**Problem.** A round via of radius $b$ fails when it does not lie wholly inside its round landing pad of radius $a>b$. The offsets $x$ and $y$ between the two centres are independent, centred and Gaussian, with the same standard deviation $s$ per axis. The failure probability is then

$$P=e^{-R^2/(2s^2)},\qquad R=a-b .$$

The following data are made up for the exercise. Pads of radius $a_1=$ 14 nm give a failed fraction $f_1=$ 0.413, and pads of radius $a_2=$ 18 nm give $f_2=$ 0.029. Each fraction comes from $N=$ 20000 independent vias and is rounded to a step $q=$ 0.001. The pad radii are exact, and both samples share $s$ and $b$. Find $s$ and $b$ with their standard errors.

**Why the margin is $a-b$.** The via point farthest from the pad centre lies at distance $r+b$, where $r=\sqrt{x^2+y^2}$. The via is inside exactly when $r+b\le a$.

**Where the exponential comes from.** The joint density is $e^{-r^2/(2s^2)}/(2\pi s^2)$ and the area element is $r\,dr\,d\varphi$. The angle contributes $2\pi$, so

$$P=\int_R^\infty \frac{r}{s^2}\,e^{-r^2/(2s^2)}\,dr=e^{-R^2/(2s^2)} .$$

**Why two pad sizes are needed.** Define $u_i=\sqrt{-2\ln f_i}$. Equating $f_i$ with $P$ gives $u_i=(a_i-b)/s$, with the positive root because $a_i>b$. One fraction fixes this ratio alone; two give

$$s=\frac{a_2-a_1}{u_2-u_1},\qquad b=a_1-s\,u_1 .$$

Here $u_1=$ 1.330 and $u_2=$ 2.661, so $s=$ 3.01 nm and $b=$ 10.00 nm.

**How the data errors enter.** Counting gives a binomial variance, estimated with $f_i$ in place of $P$. The rounding error is taken as independent and uniform over one step, which adds $q^2/12$. Since $du/df=-1/(fu)$, to first order

$$v_i=\operatorname{var}(u_i)=\frac{1}{f_i^2u_i^2}\left[\frac{f_i(1-f_i)}{N}+\frac{q^2}{12}\right].$$

**From $u$ to the parameters.** With $\Delta=u_2-u_1$, differentiation gives

$$ds=-\frac{s}{\Delta}(du_2-du_1),\qquad db=\frac{s}{\Delta}(u_1\,du_2-u_2\,du_1).$$

The two samples are independent, hence

$$\sigma_s^2=\frac{s^2}{\Delta^2}(v_1+v_2),\qquad \sigma_b^2=\frac{s^2}{\Delta^2}(u_1^2v_2+u_2^2v_1),$$

$$\operatorname{cov}(s,b)=-\frac{s^2}{\Delta^2}(u_1v_2+u_2v_1).$$

The standard errors are $\sigma_s=$ 0.039 nm and $\sigma_b=$ 0.061 nm.

**Why the covariance must be kept.** For a target failure probability $p=$ 0.0001, the model requires a pad radius $a_p=b+s\,u_p$ with $u_p=\sqrt{-2\ln p}$. Its variance is

$$\sigma_a^2=\sigma_b^2+u_p^2\sigma_s^2+2u_p\operatorname{cov}(s,b).$$

This gives $a_p=$ 22.90 nm with $\sigma_a=$ 0.11 nm. Dropping the covariance would give 0.18 nm instead. The covariance is negative, so treating $s$ and $b$ as independent overstates the error of the pad radius.

With the covariance kept, the standard error of the required pad radius has a minimum between the two measured fractions, whereas without it the error rises steadily as the target $p$ falls. Both curves show this error against $p$, with the pad radii $a_1=$ 14 nm and $a_2=$ 18 nm, the fractions $f_1=$ 0.413 and $f_2=$ 0.029, $N=$ 20000 and $q=$ 0.001 held fixed.

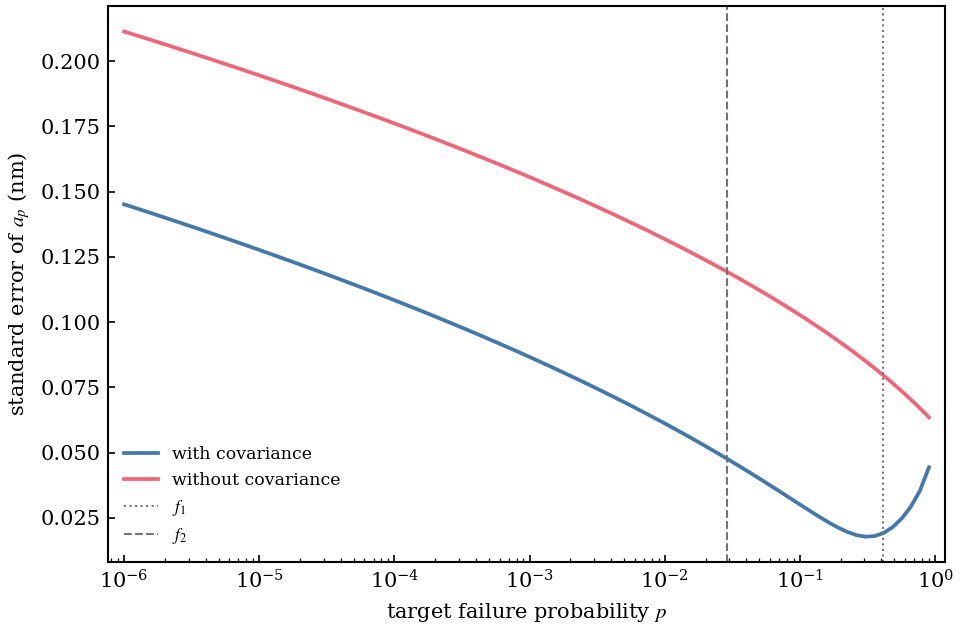

